# Finite self-energy of a dislocation in a film of in-plane cylinders

> **Statement.** Parallel cylinders lie in the plane of a film and have compression modulus $B_h$ and bending modulus $K_h$. In linear smectic elasticity a dislocation of Burgers length $b$ has the far-field energy
> $$E=\frac{b^2\sqrt{B_hK_h}\,q_c}{4\pi},$$
> where $q_c$ cuts off wave numbers along the lines. The energy stays bounded as the film grows.

The comments below take the statement phrase by phrase and supply its derivation.

### 1. "compression modulus and bending modulus"

Let $x$ run along the unperturbed lines and $y$ across them, both in the film plane. The lines have period $d$. The displacement $u(x,y)$ is uniform through the film thickness, and line number $n$ lies where $y-u(x,y)=nd$. The premise is the energy

$$E[u]=\frac12\int dx\,dy\,\left[B_h(\partial_y u)^2+K_h(\partial_x^2u)^2\right].$$

The index $h$ says that the moduli are already integrated over the film thickness. Thus $B_h$ is an energy per area and $K_h$ an energy. Their ratio defines a length,

$$\lambda=\sqrt{K_h/B_h}.$$

The film is infinite until comment 8. No guiding pattern acts on the lines, so a uniform small rotation $u=\theta x$ costs nothing in this energy.

### 2. "linear"

The local line density relative to the unperturbed one is $|\nabla(y-u)|$. To second order in the gradients,

$$|\nabla(y-u)|=\sqrt{(1-\partial_yu)^2+(\partial_xu)^2}\simeq 1-\partial_yu+\tfrac12(\partial_xu)^2 .$$

The strain is therefore $\partial_yu-\frac12(\partial_xu)^2$. Linear elasticity keeps its first term. Comment 10 derives what this premise demands of $b$.

### 3. "a dislocation of Burgers length $b$"

Around a dislocation $u$ is not single-valued, but its gradient is. So let $v_x$ and $v_y$ be the gradient components, and work with them instead of $u$. With a counterclockwise circuit around the core, the convention is

$$\oint (v_x\,dx+v_y\,dy)=b,\qquad b>0.$$

For a point core, Stokes' theorem turns this into

$$\partial_xv_y-\partial_yv_x=b\,\delta(x)\,\delta(y).$$

The energy becomes

$$E=\frac12\int dx\,dy\,\left[B_hv_y^2+K_h(\partial_xv_x)^2\right].$$

A gradient field added to $(v_x,v_y)$ leaves the source equation intact. The equilibrium field is the one that minimises $E$ under this constraint.

### 4. "cuts off wave numbers along the lines"

Use the Fourier convention

$$v(x,y)=\int\frac{dq_x\,dq_y}{(2\pi)^2}\,v(q_x,q_y)\,e^{i(q_xx+q_yy)}.$$

The point source has the transform $b$ at every wave vector. The cutoff keeps this value for $|q_x|<q_c$ and sets the source to zero for $|q_x|>q_c$. In real space, the source is then

$$b\,\delta(y)\,\frac{\sin(q_cx)}{\pi x}.$$

Its integral over the plane is still $b$. The cutoff thus spreads the core along the lines over a length of order $1/q_c$ and keeps the total Burgers length. There is no cutoff on $q_y$.

The energy computed below is that of the modes with $|q_x|<q_c$. The remaining core energy is not part of $E$.

### 5. "the energy is minimised": one wave vector at a time

By Parseval's theorem,

$$E=\frac12\int\frac{dq_x\,dq_y}{(2\pi)^2}\left[B_h|v_y|^2+G|v_x|^2\right],\qquad G=K_hq_x^2,$$

and the constraint for $|q_x|<q_c$ reads

$$i(q_xv_y-q_yv_x)=b.$$

Neither expression couples different wave vectors, apart from the reality condition $v(-q_x,-q_y)=v(q_x,q_y)^*$. Each wave vector can therefore be minimised alone, provided that the result obeys this condition. For $q_x\neq0$ the Cauchy–Schwarz inequality gives

$$b^2=\left|\frac{q_x}{\sqrt{B_h}}\sqrt{B_h}\,v_y-\frac{q_y}{\sqrt G}\sqrt G\,v_x\right|^2\le\left(\frac{q_x^2}{B_h}+\frac{q_y^2}{G}\right)\left(B_h|v_y|^2+G|v_x|^2\right).$$

So the bracket in the energy is at least $b^2/(q_x^2/B_h+q_y^2/G)$. Equality needs $v_y\propto q_x/B_h$ and $v_x\propto-q_y/G$ with one common factor, which the constraint fixes:

$$v_x=\frac{ib\,q_y}{q_y^2+\lambda^2q_x^4},\qquad v_y=-\frac{ib\,\lambda^2q_x^3}{q_y^2+\lambda^2q_x^4}.$$

Both are imaginary and odd in the wave vector, so the reality condition holds. The bound is reached, and this field is the minimum. For $|q_x|>q_c$ the source vanishes and the minimum is $v_x=v_y=0$.

### 6. "$\sqrt{B_hK_h}\,q_c/(4\pi)$": where each factor comes from

Insert the minimum and multiply numerator and denominator by $K_hq_x^2$:

$$E=\frac{K_hb^2}{2}\int_{-q_c}^{q_c}\frac{dq_x}{2\pi}\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,\frac{q_x^2}{q_y^2+\lambda^2q_x^4}.$$

The inner integral has the form $\int_{-\infty}^{\infty}dq_y/(q_y^2+a^2)=\pi/a$ with $a=\lambda q_x^2$. The factor $q_x^2$ in the numerator cancels against $a$:

$$\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,\frac{q_x^2}{q_y^2+\lambda^2q_x^4}=\frac{1}{2\lambda}.$$

The result does not depend on $q_x$. Every interval of $q_x$ below the cutoff contributes in proportion to its width. The line $q_x=0$, left out in comment 5, has zero width and contributes nothing. Hence

$$E=\frac{K_hb^2}{2}\cdot\frac{1}{2\lambda}\cdot\frac{2q_c}{2\pi}=\frac{K_hb^2q_c}{4\pi\lambda}.$$

Since $K_h/\lambda=\sqrt{B_hK_h}$,

$$\boxed{E=\frac{b^2\sqrt{B_hK_h}\,q_c}{4\pi}}$$

The factor 2 in $2q_c$ counts both signs of $q_x$. If $q_c$ denoted the full width of the band instead of its half-width, the denominator would be $8\pi$.

### 7. "far-field": the field in real space

Transform $q_y$ back to $y$ and keep $q_x$. For $a>0$,

$$\int_{-\infty}^{\infty}dy\,e^{-iq_yy}\,\mathrm{sgn}(y)\,e^{-a|y|}=-\frac{2iq_y}{q_y^2+a^2},\qquad \int_{-\infty}^{\infty}dy\,e^{-iq_yy}e^{-a|y|}=\frac{2a}{q_y^2+a^2}.$$

With $a=\lambda q_x^2$ these give

$$v_x(q_x,y)=-\frac b2\,\mathrm{sgn}(y)\,e^{-\lambda q_x^2|y|},\qquad v_y(q_x,y)=-\frac{ib\lambda q_x}{2}\,e^{-\lambda q_x^2|y|}.$$

A modulation of wave number $q_x$ reaches a distance $1/(\lambda q_x^2)$ across the lines. At distances $|y|$ large against $1/(\lambda q_c^2)$, the exponential suppresses the modes near the cutoff, and the $q_x$ integral may be extended to infinity. The Gaussian integral then yields

$$v_x=-\frac{b\,\mathrm{sgn}(y)}{4\sqrt{\pi\lambda|y|}}\,e^{-x^2/(4\lambda|y|)},\qquad v_y=\frac{b\,x}{8\sqrt{\pi\lambda}\,|y|^{3/2}}\,e^{-x^2/(4\lambda|y|)}.$$

The sign tells where the line ends. Going from $x=-\infty$ to $x=+\infty$, the lines above the core move down by $b/2$ and those below move up by $b/2$. For $b=d$ this closes the gap of one missing line. The terminated line therefore comes from the left and ends at the core.

### 8. "stays bounded as the film grows"

Take a finite film with free edges and the same source inside it. The infinite-plane field, restricted to this film, still obeys the source equation there, so it is an admissible trial field. The energy density is a sum of squares, so the trial field has at most the energy $E$. The minimum for the finite film cannot exceed that of the trial field:

$$E_{\text{film}}\le E .$$

The same argument applied to two nested films shows that the larger one has at least the energy of the smaller. As the film grows, its energy is non-decreasing and bounded, so it converges.

The mode integral shows how little long wavelengths carry. Leaving out wavelengths along the lines longer than $L$ removes $|q_x|<2\pi/L$ and gives

$$E_L=\frac{b^2\sqrt{B_hK_h}}{4\pi}\left(q_c-\frac{2\pi}{L}\right).$$

The missing part falls as $1/L$. There is no term in $\ln L$.

### 9. "no logarithm": the premise that removes it

Suppose that rotation of the lines did cost energy, through an added term $\frac12C_h(\partial_xu)^2$ with $C_h>0$. By the argument of comment 5, the bracket in the energy has the minimum $b^2/(q_x^2/B_h+q_y^2/G)$ at each wave vector, with $G=K_hq_x^2+C_h$. The $q_y$ integral now gives

$$E=\frac{b^2\sqrt{B_h}}{4\pi}\int_{q_{\min}}^{q_c}dq_x\,\frac{\sqrt{K_hq_x^2+C_h}}{q_x}\;\ge\;\frac{b^2\sqrt{B_hC_h}}{4\pi}\ln\frac{q_c}{q_{\min}} ,$$

where $q_{\min}$ is the smallest wave number retained. With $q_{\min}=2\pi/L$ this grows at least logarithmically with $L$. For $C_h=0$ the factor $q_x$ from bending cancels the $1/q_x$, and the integral is $\sqrt{K_h}\,(q_c-q_{\min})$. The bounded energy thus rests on the free rotation stated in comment 1.

With free rotation the energy levels off as $L$ grows, whereas with a cost of rotation it keeps rising, in the end as a straight line on the logarithmic axis. The curves show the energy of the modes with $2\pi/L<|q_x|<q_c$, in units of the result of comment 6, for $C_h=0$ and for $C_h=K_hq_c^2/4$; $b$, $B_h$, $K_h$ and $q_c$ are held fixed.

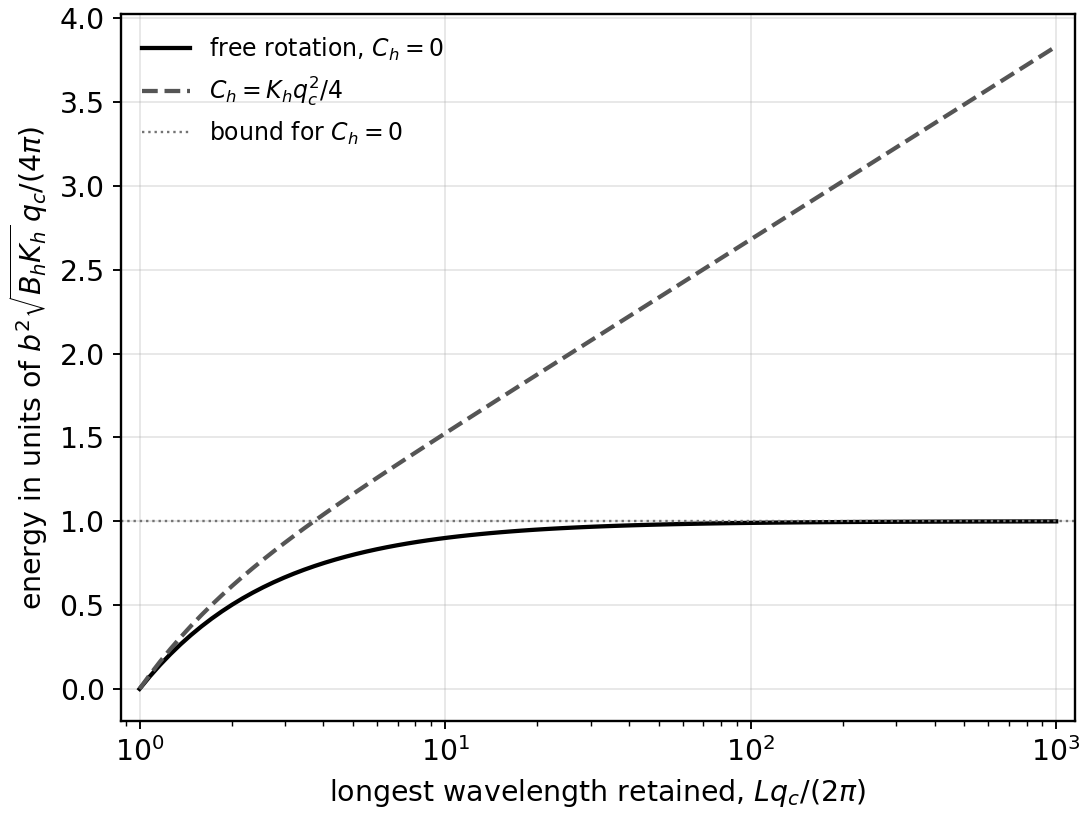

### 10. "linear", once more: a condition on $b/\lambda$

Compare the two terms of the strain in comment 2, using the far field of comment 7 at fixed $|y|$. The kept term $|v_y|$ is largest at $|x|=\sqrt{2\lambda|y|}$, and the dropped term $\frac12v_x^2$ at $x=0$:

$$\max|v_y|=\frac{b\,e^{-1/2}}{4\sqrt{2\pi}\,|y|},\qquad \max\tfrac12v_x^2=\frac{b^2}{32\pi\lambda|y|}.$$

Both fall as $1/|y|$, so their ratio is independent of distance:

$$\rho=\frac{\max\frac12v_x^2}{\max|v_y|}=\frac b\lambda\sqrt{\frac{e}{32\pi}}.$$

Going farther from the core does not make the strain more linear. The linear premise requires $\rho\ll1$, a condition on the Burgers length and the moduli.

### 11. Illustration: a model film of in-plane PS-b-PDMS cylinders

Consider a model film of the kind formed by in-plane cylinders of polystyrene-block-polydimethylsiloxane. All its parameters are assumed: the period $d=$ 20 nm, the moduli $B_h=$ 0.001 J/m² and $K_h=$ 2.5 eV, and the shortest retained wavelength along the lines $\ell_c=$ 200 nm. The moduli are chosen to make $\rho$ small, as comment 10 demands. The results belong to this model, not to a measured copolymer.

One line ends, so $b=d$. The derived quantities are

$$\lambda=\sqrt{K_h/B_h},\qquad q_c=2\pi/\ell_c,$$

with the values $\lambda=$ 20.0 nm and $q_c=$ 0.0314 nm⁻¹. The strain ratio is $\rho=$ 0.164.

The slope of the lines is largest at the core, where all retained modes add: $|v_x|=bq_c/(2\pi)=b/\ell_c=$ 0.100.

The absence of a cutoff on $q_y$ can be tested too. Restricting $|q_y|$ to values below $Q=2\pi/d$ changes the inner integral of comment 6 by the factor $1-\frac2\pi\arctan(\lambda q_x^2/Q)$. The energy then falls by the fraction

$$\frac{1}{q_c}\int_0^{q_c}dq_x\,\frac2\pi\arctan\frac{\lambda q_x^2}{Q},$$

which is 1.3 percent here.

The far-field energy is

$$E=\frac{b^2\sqrt{B_hK_h}\,q_c}{4\pi}=\frac{b^2\sqrt{B_hK_h}}{2\ell_c},$$

which gives 2.00 × 10⁻²⁰ J, or 0.125 eV. At 450 K this equals 3.22 $k_BT$.

Leaving out wavelengths along the lines longer than $L=$ 10000 nm lowers this energy by the fraction $\ell_c/L$, or 2.0 percent. Extending the range of wavelengths from there to infinity adds no more than this missing part.